# Does a straight-line projection of hot-carrier lifetime err in a definite direction?

## Question

I stress a silicon fin transistor at five times its use current and record the time until hot carriers have broken a set fraction of the interface bonds. From runs at nearby currents I get the slope of log lifetime against log current, and I extend that straight line down to the use current. Suppose several mechanisms break the bonds in parallel, each with its own power of the current. Is my projected lifetime too long or too short? Can I bound the error without knowing how the rate is divided among the mechanisms?

## Answer

Under the following premises the projection is too long as soon as two exponents differ, and a known range of exponents bounds the error. The six problems below derive both statements and apply them to your stress condition.

**Premises.**

1. A finite number of mechanisms act on one population of bonds, and their rates add:
$$R(I)=\sum_i c_i I^{a_i}.$$
The drain current $I>0$ is constant during each run.
2. The coefficients $c_i$ are positive and the exponents $a_i$ are real. Neither depends on current or time, so any temperature or carrier energy that enters them is taken to be the same under stress and in use.
3. The broken fraction $\theta$ starts at zero and obeys $d\theta/dt=R\,g(\theta)$. The transistor fails when $\theta$ reaches $\theta_f$. The function $g$ is continuous and positive on $[0,\theta_f]$, and both $g$ and $\theta_f$ are the same for all mechanisms and currents.

Subscripts $s$ and $u$ denote stress and use. Logarithms are natural, and
$$x=\ln\frac{I}{I_s},\qquad k=\frac{I_s}{I_u}>1,\qquad L=\ln k .$$
The stress point is thus $x=0$ and the use point is $x=-L$.

### Problem 1. From rate to lifetime

*Express the lifetime $\tau$ at any current through the stress lifetime $\tau_s$ and the shares of the mechanisms in the rate at stress.*

**Solution.** Separating variables in premise 3 gives
$$\tau=\frac{D}{R},\qquad D=\int_0^{\theta_f}\frac{d\theta}{g(\theta)} .$$
For first-order kinetics, $g=1-\theta$, the constant is $D=-\ln(1-\theta_f)$. For any admissible $g$ it is independent of current and cancels from ratios of lifetimes.

Define the shares at stress,
$$w_i=\frac{c_iI_s^{a_i}}{R_s},\qquad w_i>0,\qquad \sum_i w_i=1 .$$
Since $I^{a_i}=I_s^{a_i}e^{a_ix}$, the rate and the lifetime follow from one function:
$$f(x)=\ln\frac{R}{R_s}=\ln\sum_i w_ie^{a_ix},\qquad \tau=\tau_s\,e^{-f(x)} . \tag{1}$$
The slope of your plot of $\ln\tau$ against $\ln I$ is therefore $-f'(x)$.

### Problem 2. Slope and curvature

*Find the first two derivatives of $\ln R$ with respect to $\ln I$.*

**Solution.** The share of mechanism $i$ at an arbitrary current is
$$p_i(x)=\frac{c_iI^{a_i}}{R}=w_i\,e^{a_ix-f(x)},\qquad \sum_i p_i=1 .$$
Differentiating (1) gives
$$m(x)\equiv\frac{d\ln R}{d\ln I}=f'(x)=\sum_i p_i\,a_i . \tag{2}$$
The local exponent $m$ is the rate-weighted mean of the $a_i$.

The weights themselves change with current. From $\ln p_i=\ln w_i+a_ix-f$ we get
$$\frac{dp_i}{dx}=p_i\,(a_i-m).$$
With the $a_i$ fixed, the derivative of (2) is then
$$v(x)\equiv f''(x)=\sum_i p_i\,a_i(a_i-m)=\sum_i p_i\,(a_i-m)^2\ge 0 . \tag{3}$$
The last form follows by subtracting $m\sum_i p_i(a_i-m)$, which is zero by (2).

The slope of the slope is the rate-weighted variance of the exponents. Hence $\ln R$ is convex in $\ln I$, and $\ln\tau$ is concave. Because every $p_i$ is positive, $v$ vanishes if and only if all exponents are equal.

When they differ, $m$ falls as the current is lowered. The ratio $p_i/p_j=(w_i/w_j)\,e^{(a_i-a_j)x}$ tends to zero as $x\to-\infty$ whenever $a_i>a_j$, so $m$ tends to the smallest exponent as $I\to0$.

### Problem 3. The error of the tangent

*Extend the tangent at the stress point to the use current. Find the sign and the size of the error in lifetime.*

**Solution.** Write $m_s=m(0)=\sum_i w_ia_i$. Since $f(0)=0$, the tangent replaces $f(x)$ by $m_sx$. Integration by parts gives what it misses:
$$\int_0^x(x-y)\,v(y)\,dy=\Big[(x-y)f'(y)\Big]_0^x+\int_0^x f'(y)\,dy=f(x)-m_sx .$$
For $x>0$ the integrand is non-negative. For $x<0$ the integral equals $\int_x^0(y-x)\,v(y)\,dy$, whose integrand is also non-negative. The tangent therefore lies on or below $\ln R$ on both sides of the stress point.

At the use point the projected and the actual lifetimes are
$$\tau_{\mathrm{tan}}=\tau_s\,k^{m_s},\qquad \tau_u=\frac{\tau_s}{\sum_i w_i\,k^{-a_i}} . \tag{4}$$
Their ratio $Q=\tau_{\mathrm{tan}}/\tau_u$ has the logarithm $f(-L)+m_sL$, so
$$Q=\sum_i w_i\,k^{\,m_s-a_i},\qquad \ln Q=\int_{-L}^{0}(y+L)\,v(y)\,dy\ge0 . \tag{5}$$

**Under premises 1–3 the tangent projection never underestimates the lifetime.** It gives the actual lifetime if all exponents are equal, and a longer one otherwise.

At a fixed stress point,
$$\frac{d\ln Q}{dL}=m_s-m(-L)\ge0 ,$$
so for unequal exponents the overestimate grows with the distance of the extrapolation.

### Problem 4. A slope taken from two runs

*Take the slope from lifetimes measured at $I_s$ and at a higher current $qI_s$, with $q>1$. Does the sign of the error change?*

**Solution.** Let $\ell=\ln q$, and let $\tau_2$ be the lifetime at the higher current. The straight line through the two points has the exponent
$$m_{\mathrm{sec}}=\frac{\ln(\tau_s/\tau_2)}{\ell}=\frac{f(\ell)}{\ell}=\frac1\ell\int_0^{\ell}m(y)\,dy . \tag{6}$$
By (3), $m(y)\ge m_s$ throughout this interval, so $m_{\mathrm{sec}}\ge m_s$. This secant projects the lifetime $\tau_{\mathrm{sec}}=\tau_s\,k^{m_{\mathrm{sec}}}$, and
$$\frac{\tau_{\mathrm{sec}}}{\tau_u}=Q\,k^{\,m_{\mathrm{sec}}-m_s}\ge Q .$$
The sign is unchanged, and the secant is at least as optimistic as the tangent at the lower of the two stress currents.

### Problem 5. A lower bound on the lifetime

*Suppose that $\tau_s$ and $m_s$ are known and that all exponents lie in an interval $[a_-,a_+]$ with $a_-<a_+$. The shares and the number of mechanisms are unknown. How short can $\tau_u$ be?*

**Solution.** As a function of $a$, the quantity $k^{-a}=e^{-aL}$ has the second derivative $L^2e^{-aL}>0$. It therefore lies on or below its chord over the interval:
$$k^{-a_i}\le\frac{a_+-a_i}{a_+-a_-}\,k^{-a_-}+\frac{a_i-a_-}{a_+-a_-}\,k^{-a_+} .$$
Multiply by $w_i$ and sum. The right side is linear in $a_i$, so the sum replaces $a_i$ by its mean $m_s$:
$$\sum_i w_i\,k^{-a_i}\le\lambda\,k^{-a_-}+(1-\lambda)\,k^{-a_+},\qquad \lambda=\frac{a_+-m_s}{a_+-a_-} .$$
Inserting this in (4) and using (5) brackets the lifetime:
$$\tau_{\mathrm{low}}\equiv\frac{\tau_s}{\lambda\,k^{-a_-}+(1-\lambda)\,k^{-a_+}}\;\le\;\tau_u\;\le\;\tau_{\mathrm{tan}} . \tag{7}$$

A single mechanism with exponent $m_s$ attains the upper end. Two mechanisms with exponents $a_-$ and $a_+$ and shares $\lambda$ and $1-\lambda$ have the same $m_s$ and attain the lower end. The bracket thus cannot be narrowed with the stated information.

### Problem 6. The fin transistor at five times the use current

*Take a model silicon fin transistor that obeys premises 1–3, stressed at $k$ = 5. Assume three mechanisms with exponents 1, 2 and 4, and assume that their shares at stress are 0.1, 0.2 and 0.7. The results belong to this model. Let the stress lifetime be 3.0 × 10⁶ s and the required lifetime $\tau_{\mathrm{req}}$ be 3.0 × 10⁸ s, and let a second run use $q$ = 1.2. Compare the projections with the model's lifetime, and find the largest current that meets the requirement.*

**Solution.** The shares at the use current are $p_i(-L)=w_ik^{-a_i}/\sum_j w_jk^{-a_j}$, where the denominator is $R_u/R_s$ = 0.0291.

| Mechanism | Exponent | Share at stress | Share in use |
|---|---|---|---|
| 1 | 1 | 0.1 | 0.687 |
| 2 | 2 | 0.2 | 0.275 |
| 3 | 4 | 0.7 | 0.0385 |

The steepest mechanism supplies more than half of the rate at stress, and the shallowest supplies more than half in use. By (2), the local exponent falls from 3.30 at stress to 1.39 in use. By (3), the variance is 1.21 at stress and 0.469 in use.

Equation (6) gives the secant exponent 3.40. For the bound (7), take $a_-$ = 1 and $a_+$ = 4, so that $\lambda$ = 0.233. The lifetimes at the use current are then:

| Quantity | Lifetime (s) | Ratio to $\tau_u$ |
|---|---|---|
| Lower bound $\tau_{\mathrm{low}}$ | 6.26 × 10⁷ | 0.608 |
| Model lifetime $\tau_u$ | 1.03 × 10⁸ | 1 |
| Tangent projection $\tau_{\mathrm{tan}}$ | 6.08 × 10⁸ | 5.90 |
| Secant projection $\tau_{\mathrm{sec}}$ | 7.17 × 10⁸ | 6.96 |

At the second stress current the tangent overestimates the lifetime by the factor $e^{f(\ell)-m_s\ell}$, an excess of 1.9 %. At the use current the same line overestimates it by a factor of 5.90.

Both straight-line projections exceed the required lifetime, while the model transistor fails before reaching it. The requirement lies inside the bracket (7), so $\tau_s$, $m_s$ and the range of exponents do not suffice to establish that it is met.

To find the permitted current, put $r=I/I_s$. By (1) the requirement reads
$$\sum_i w_i\,r^{a_i}\le\frac{\tau_s}{\tau_{\mathrm{req}}} .$$
All three exponents are positive, so the left side rises monotonically from zero and equality holds at a single $r$. The tangent replaces the left side by $r^{m_s}$, which gives $r=(\tau_s/\tau_{\mathrm{req}})^{1/m_s}$. It would permit 1.24 times the intended use current, whereas the full sum permits 0.426 times that current.

The permitted current is the one at which the lifetime (1) equals $\tau_{\mathrm{req}}$, and the plot shows this crossing against $x=\ln(I/I_s)$, with $\tau_s$, the exponents and the shares at stress held fixed. As the current falls, the model lifetime bends away below both straight lines but stays above the lower bound (7). The tangent reaches $\tau_{\mathrm{req}}$ already at $x$ = −1.40, to the right of the use point at $x$ = −1.61, whereas the model reaches it only at $x$ = −2.46.

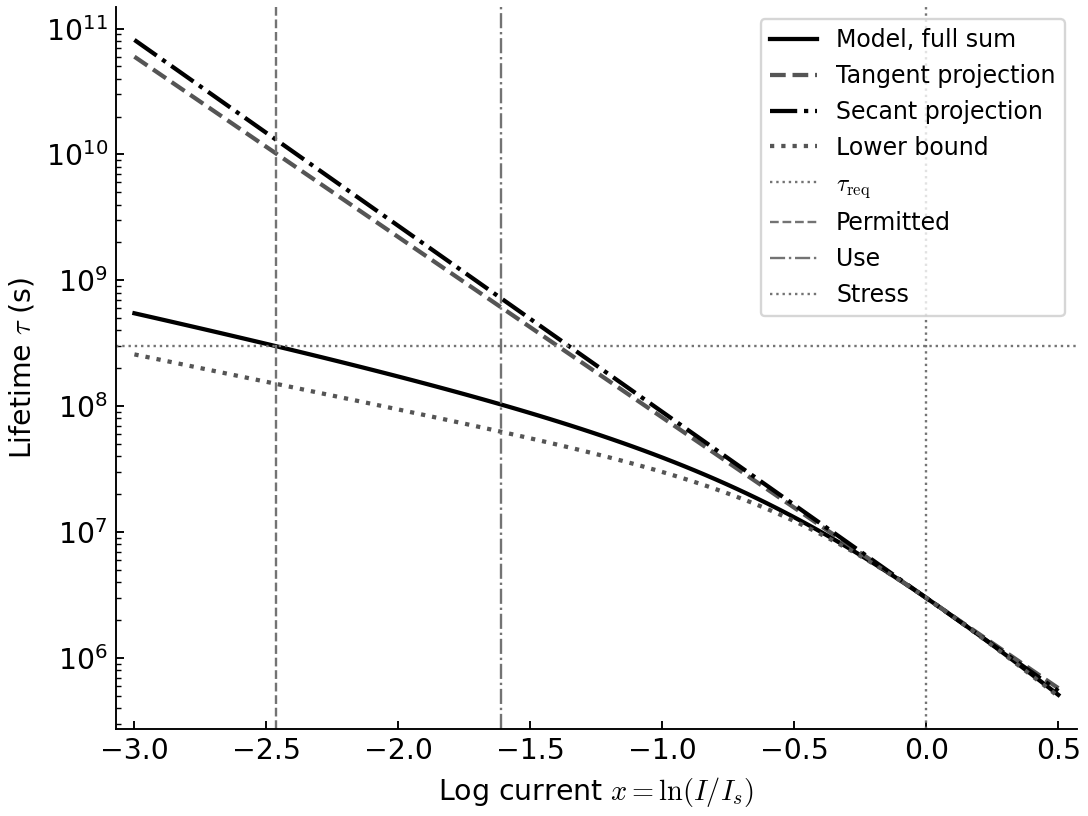

